Classical capture cross section and rate coefficient for the potential −Cₙ/Rⁿ

PREMISES AND CONVENTIONS

Two particles of distinct species 1 and 2 have masses m₁ and m₂, reduced mass μ = m₁m₂/(m₁ + m₂) and separation R. They approach from infinite distance with relative speed v, collision energy E = μv²/2 > 0 and impact parameter b. A dot denotes a time derivative, k_B is Boltzmann's constant and Γ is the gamma function. Electrical quantities are in SI units unless stated otherwise.

P1. The motion obeys nonrelativistic classical mechanics, and the pair is isolated during a collision.

P2. The interaction is the central potential V(R) = −Cₙ/Rⁿ, with Cₙ > 0 and real n > 2. During the approach no energy or angular momentum passes into internal motion.

P3. A collision counts as a capture when the trajectory reaches R = 0. The captured pair is removed.

P4. For thermal averages, the two species are uniformly distributed and uncorrelated, and both have Maxwell velocity distributions without drift at the same temperature T.

The rate coefficient k is defined so that the number of captures per unit volume and time is kρ₁ρ₂, where ρ₁ and ρ₂ are the number densities.

STATEMENT

Under P1 to P3, capture occurs for b < b_c and does not occur for b ≥ b_c, where

b_c² = [n/(n − 2)] R_c²,   R_c = [(n − 2)Cₙ/(2E)]^(1/n).   (1)

The capture cross section is

σ(E) = πb_c² = Aₙ (Cₙ/E)^(2/n),   Aₙ = π [n/(n − 2)] [(n − 2)/2]^(2/n).   (2)

With P4 added, the thermal rate coefficient is

k(T) = [8/(πμ)]^(1/2) Aₙ Γ(2 − 2/n) Cₙ^(2/n) (k_BT)^(1/2 − 2/n).   (3)

A point charge q and a neutral particle of isotropic polarizability volume α interact with n = 4 and C₄ = αq²/(8πε₀). Equation (3) then becomes the Langevin rate coefficient, which is independent of temperature:

k_L = 2π (2C₄/μ)^(1/2) = |q| [πα/(ε₀μ)]^(1/2).   (4)

In Gaussian units, for an ion carrying one elementary charge e, this reads k_L = 2πe (α/μ)^(1/2).

For n = 6, equation (3) becomes

k(T) = 2^(11/6) Γ(2/3) (π/μ)^(1/2) C₆^(1/3) (k_BT)^(1/6).   (5)

If a given set of products arises through capture alone, and each capture yields it with a probability P independent of E and b, the reaction cross section is Pσ and the reaction rate coefficient is Pk.

PROOF

Step 1. The radial equation

Let u₁ and u₂ be the velocity vectors of the particles, M = m₁ + m₂ the total mass, U = (m₁u₁ + m₂u₂)/M the velocity of the centre of mass and u = u₁ − u₂ the relative velocity. Substituting u₁ = U + (m₂/M)u and u₂ = U − (m₁/M)u, the cross terms cancel and

m₁u₁² + m₂u₂² = MU² + μu².   (6)

By P1 the vector U is constant, so the collision reduces to the motion of one particle of mass μ in the potential V(R). A central force exerts no torque. The angular momentum therefore keeps its initial magnitude L = μvb, and the motion lies in a plane. With polar angle θ in that plane, L = μR² dθ/dt, and conservation of energy gives

E = μṘ²/2 + L²/(2μR²) − Cₙ/Rⁿ.

Since L²/(2μ) = Eb², the radial motion takes place in the effective potential

V_eff(R) = Eb²/R² − Cₙ/Rⁿ.

Taking the factor E/R² out of E − V_eff separates the impact parameter from the rest:

μṘ²/2 = E − V_eff(R) = (E/R²) [g(R) − b²],   (7)

g(R) = R² + (Cₙ/E) R^(2−n).   (8)

The left side of (7) cannot be negative, so the trajectory is confined to distances at which g(R) ≥ b². The function g does not depend on b, and its minimum decides the outcome for all impact parameters at a given energy.

Step 2. The minimum of g

Because n > 2, g grows without bound both as R → 0 and as R → ∞. Its derivatives are

g′(R) = 2R − (n − 2)(Cₙ/E) R^(1−n),

g″(R) = 2 + (n − 2)(n − 1)(Cₙ/E) R^(−n).

The second derivative is positive for all R > 0, so g has a single minimum, decreases to the left of it and increases to the right. Setting g′ = 0 places the minimum at the distance R_c for which

Cₙ/(E R_cⁿ) = 2/(n − 2).   (9)

This is the R_c of (1). Inserting (9) into g and g″ gives

g(R_c) = R_c² [1 + 2/(n − 2)] = [n/(n − 2)] R_c² = b_c²,

g″(R_c) = 2 + 2(n − 1) = 2n.

Step 3. The three kinds of trajectory

On the incoming branch, (7) and E = μv²/2 give

Ṙ = −(v/R) [g(R) − b²]^(1/2).   (10)

Case b > b_c. The equation g(R) = b² has one root R_t larger than R_c, and g′(R_t) > 0. Near this root |Ṙ| is proportional to (R − R_t)^(1/2), whose reciprocal is integrable, so R_t is reached in a finite time. There Ṙ = 0, and by (7) the effective radial force is −V_eff′(R_t) = E g′(R_t)/R_t², which points outward. The particles turn back and separate without capture.

Case b < b_c. Now g(R) − b² ≥ b_c² − b² > 0 at every distance, so Ṙ never vanishes. The time t needed to go from any finite distance R₁ to the origin is the integral of dR/|Ṙ|, and (10) bounds it:

t ≤ ∫₀^R₁ R dR / [v (b_c² − b²)^(1/2)] = R₁² / [2v (b_c² − b²)^(1/2)].

The origin is reached in a finite time, and by P3 the pair is captured.

Case b = b_c. Taylor's theorem with g″(R_c) = 2n gives g(R) − b_c² = n(R − R_c)² to leading order in R − R_c. To the same order, (10) becomes

Ṙ = −n^(1/2) (v/R_c) (R − R_c).

The difference R − R_c decays exponentially and does not vanish at any finite time, while dθ/dt tends to the constant L/(μR_c²). The trajectory spirals toward a circular orbit of radius R_c and is not captured.

The three cases prove (1). For b = b_c, equation (7) also gives V_eff(R_c) = E, V_eff′(R_c) = 0 and V_eff″(R_c) = −2nE/R_c² < 0. The critical impact parameter is thus the one at which the top of the centrifugal barrier equals the collision energy, and R_c is the position of that barrier.

Step 4. The cross section

Let a uniform flux J of particles, counted per unit area and time, fall on one target. The number per unit time with impact parameters between b and b + db is J 2πb db. The cross section is the number of captures per unit time divided by J:

σ(E) = ∫₀^b_c 2πb db = πb_c².

From (1), R_c² = [(n − 2)/2]^(2/n) (Cₙ/E)^(2/n). Multiplying by πn/(n − 2) proves (2). The masses do not appear in (2), so at a given collision energy the cross section is fixed by the potential.

Step 5. The thermal average

Particles of species 1 with relative speed v present a flux ρ₁v to each particle of species 2. The captures per unit volume and time are then ρ₁ρ₂vσ. For a distribution of relative speeds, k is therefore the mean of vσ.

By P4 the joint velocity distribution is proportional to exp[−(m₁u₁² + m₂u₂²)/(2k_BT)]. The change of variables from (u₁, u₂) to (U, u) has a Jacobian of magnitude 1, and by (6) the exponential factorizes into a function of U and a function of u. Integrating over U and over the directions of u leaves the normalized distribution of the relative speed before collision,

f(v) = 4πv² [μ/(2πk_BT)]^(3/2) exp[−μv²/(2k_BT)].

In k = ∫₀^∞ vσ f(v) dv, substitute x = E/(k_BT) = μv²/(2k_BT), for which v³ dv = 2(k_BT/μ)² x dx. The result is

k(T) = v_m ∫₀^∞ σ(xk_BT) x exp(−x) dx,   v_m = [8k_BT/(πμ)]^(1/2).   (11)

Putting σ = 1 in this formula shows that v_m is the mean relative speed. By (2), σ(xk_BT) = σ(k_BT) x^(−2/n), and the remaining integral is Euler's integral

∫₀^∞ x^(1 − 2/n) exp(−x) dx = Γ(2 − 2/n),

which converges because 1 − 2/n > 0. Hence

k(T) = Γ(2 − 2/n) v_m σ(k_BT).   (12)

Inserting v_m and (2) proves (3). The exponent of T is 1/2 − 2/n, so the rate coefficient falls with rising temperature for 2 < n < 4, is constant for n = 4 and rises for n > 4. The constant reaction probability P multiplies the integrands of the cross section and of the thermal average, which gives Pσ and Pk.

Step 6. A charge and a polarizable particle

The point charge q produces a field of magnitude F = |q|/(4πε₀R²). Take the neutral partner to be a point particle without permanent multipole moments, with an induced dipole p that responds linearly, isotropically and instantaneously to the field. Its polarizability is 4πε₀α, which defines the volume α. The energy of a dipole p along the field is the work of polarization plus the coupling to the field,

W(p) = p²/(8πε₀α) − pF.

This is least at p = 4πε₀αF, where

V(R) = −2πε₀αF² = −αq²/(8πε₀R⁴).

Thus n = 4 and C₄ = αq²/(8πε₀). Since A₄ = 2π, equations (1) and (2) give

R_c = (C₄/E)^(1/4),   b_c = 2^(1/2) R_c,   σ(E) = 2π (C₄/E)^(1/2).   (13)

Multiplying by v = (2E/μ)^(1/2) cancels the energy:

vσ = 2π (2C₄/μ)^(1/2).

The mean of a constant is that constant, so (4) holds for uniformly distributed, uncorrelated species with any normalized distribution of relative speeds. The same value follows from (3) with Γ(3/2) = π^(1/2)/2. In Gaussian units q²/(4πε₀) is replaced by q². For a singly charged ion this makes C₄ = αe²/2 and k_L = 2πe (α/μ)^(1/2).

Step 7. The case n = 6

Here A₆ = (3π/2) 2^(1/3) = 3π 2^(−2/3), so

σ(E) = 3π 2^(−2/3) (C₆/E)^(1/3).

The recurrence of the gamma function gives Γ(5/3) = (2/3) Γ(2/3). The numerical factor in (3) is therefore

2^(3/2) π^(−1/2) × 3π 2^(−2/3) × (2/3) Γ(2/3) = 2^(11/6) π^(1/2) Γ(2/3) = 8.553,

where the powers of 2 add as 3/2 − 2/3 + 1 = 11/6. The exponent of k_BT is 1/2 − 1/3 = 1/6. This proves (5).

CAPTURE AT A FINITE RADIUS

Replace P3 by the premise that a pair is captured on reaching a radius R₀ > 0, and require P2 for R ≥ R₀. The first two cases of Step 3 then apply with the least value of g on R ≥ R₀ in place of b_c², and the single value of b that separates them does not affect the cross section. By (1), the condition R_c ≥ R₀ is equivalent to

E ≤ E₀ = (n − 2)Cₙ/(2R₀ⁿ).   (14)

In this range the minimum of g lies in the region traversed. Equation (2) then holds unchanged, whatever the potential is inside R₀. For E > E₀, g increases throughout R ≥ R₀ and its least value is g(R₀), so the cross section becomes

σ₀(E) = πR₀² [1 + Cₙ/(E R₀ⁿ)].   (15)

For n = 4, E₀ = C₄/R₀⁴, and (13) can be written σ = 2πR₀² (E₀/E)^(1/2). Above E₀ the difference of the two cross sections is then a square,

σ₀ − σ = πR₀² [1 − (E₀/E)^(1/2)]².

Put x₀ = E₀/(k_BT). By (11), the thermal rate coefficient exceeds k_L by v_m πR₀² times the integral

∫_x₀^∞ (√x − √x₀)² exp(−x) dx = ∫_x₀^∞ [1 − (x₀/x)^(1/2)] exp(−x) dx = exp(−x₀) − (πx₀)^(1/2) erfc(√x₀).

The first equality is an integration by parts with vanishing boundary terms. The second follows from the substitution x = s² and the definition erfc(z) = 2π^(−1/2) ∫_z^∞ exp(−s²) ds. By (12), k_L = v_m πR₀² (πx₀)^(1/2). The rate coefficient for capture at R₀ is therefore

k₀ = k_L (1 + δ),   δ = exp(−x₀)/(πx₀)^(1/2) − erfc(√x₀).   (16)

The relative excess δ is positive, because it is proportional to the integral of a square with a positive weight.

NUMERICAL ILLUSTRATION: H₂⁺ + H₂ → H₃⁺ + H

Model the ion as a point charge e and the neutral molecule as the isotropically polarizable particle of Step 6, each with a given mass of 2.016 amu. The model has three assumed parameters: a polarizability volume α = 0.8 Å³, a capture radius R₀ = 2 Å, and a probability P = 1 that a capture yields H₃⁺ + H. The results below are those of this model.

The reduced mass is μ = 1.008 amu, and the potential coefficient is C₄ = 5.76 eV Å⁴. Equation (4) gives

k_L = 2.09 × 10⁻⁹ cm³/s.

By (14), the cross section (13) holds up to E₀ = 0.360 eV. At three collision energies below this limit it gives:

E (eV) | R_c (Å) | b_c (Å) | σ (Å²) | v (km/s) | vσ (cm³/s)
0.02 | 4.12 | 5.83 | 107 | 1.96 | 2.09 × 10⁻⁹
0.08 | 2.91 | 4.12 | 53.3 | 3.91 | 2.09 × 10⁻⁹
0.32 | 2.06 | 2.91 | 26.7 | 7.83 | 2.09 × 10⁻⁹

Each fourfold increase of the energy halves the cross section and doubles the speed, leaving their product equal to k_L.

The cross sections for capture at R₀ and at R = 0 coincide up to E₀ = 0.360 eV, forming one straight line of slope −1/2 in the logarithmic plot against energy, drawn for C₄ = 5.76 eV Å⁴ and R₀ = 2 Å. Above E₀ the cross section (13) continues along this line, while σ₀ of (15) leaves it smoothly and levels off toward the geometric value πR₀² = 12.6 Å².

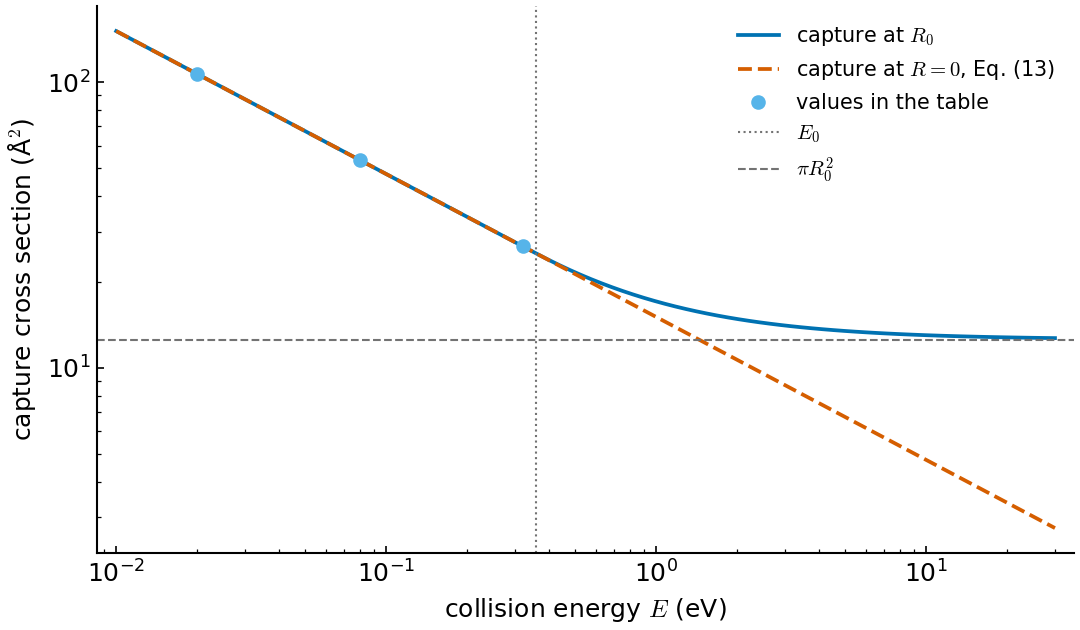

At T = 300 K the thermal energy is k_BT = 25.9 meV, the mean relative speed is v_m = 2.51 km/s, and σ(k_BT) = 93.8 Å². Equation (12) gives Γ(3/2) v_m σ(k_BT) = 2.09 × 10⁻⁹ cm³/s, in agreement with (4). For the finite capture radius, x₀ = 13.9, and (16) gives δ = 4.4 × 10⁻⁹. The reaction rate coefficient of the model is thus Pk₀ = 2.09 × 10⁻⁹ cm³/s.

Let the ions be dilute in an ideal H₂ gas at this temperature and a pressure of 1 Pa, with P4 maintained and the neutral density constant. The pressure divided by k_BT gives ρ₂ = 2.41 × 10¹⁴ cm⁻³. The ion density obeys dρ₁/dt = −Pk₀ρ₂ρ₁, so H₂⁺ is converted to H₃⁺ exponentially, with the time constant τ = 1/(Pk₀ρ₂) = 1.99 × 10⁻⁶ s.